Suppose you know the two valley gaps of this Haldane model, a honeycomb lattice with complex second-neighbour hopping. You want $\delta$, the potential that raises one sublattice and lowers the other. Should you take the difference of the gaps, their sum, or the Chern number of the lower band?

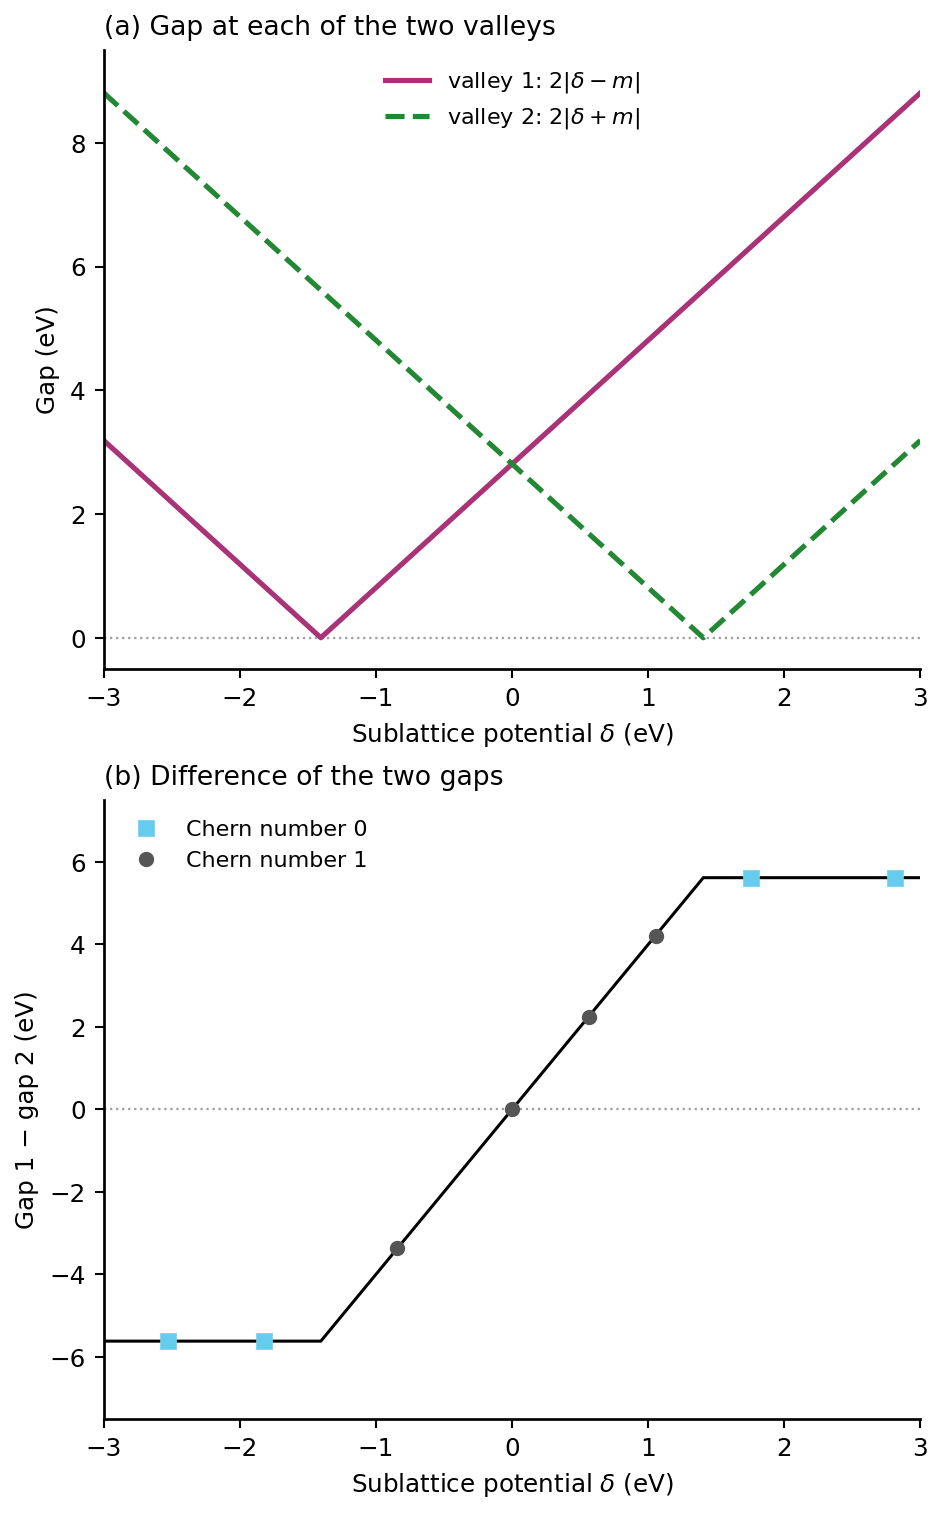

Start with the difference, in the lower panel. On the ramp it is the best choice. The complex hopping's share of the valley mass, $m$, is negative here, so the difference equals $4\delta$: size and sign. Now follow the black line past either corner. It goes flat, and only the sign of $\delta$ survives.

What does the height of the flat part measure? Read it on the right and divide by four. Then go up to panel (a) and find where the dashed green line touches zero. It's the same number: $|m|$.

Out there, use the sum for the size. At the right edge of panel (a) I read about 8.8 and 3.2 eV. Together that is 12 eV, and a quarter of it is 3 eV, exactly where we stand on the axis. The left edge gives 3 eV too, so take the sign from the difference. Between the two gap closings the sum fails, because one line rises as fast as the other falls. There it stays at $4|m|$.

So the two combinations trade jobs at the corners: the sum is four times the larger of $|\delta|$ and $|m|$, and the difference, in magnitude, is four times the smaller.

But which one is the larger? If you don't already know $|m|$, the gaps can't tell you. Swap the two sizes in the legend of panel (a), keep the signs, and both gaps stay the same.

This is where the Chern number earns its place. Look at the grey circles: four different potentials, all carrying a 1, so they are useless for finding $\delta$. What they do tell you is that the two valley masses have opposite signs, hence $|\delta|<|m|$. The blue squares say the reverse. One integer settles which quarter is which.

Run time: the calculation behind this took 0.12 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
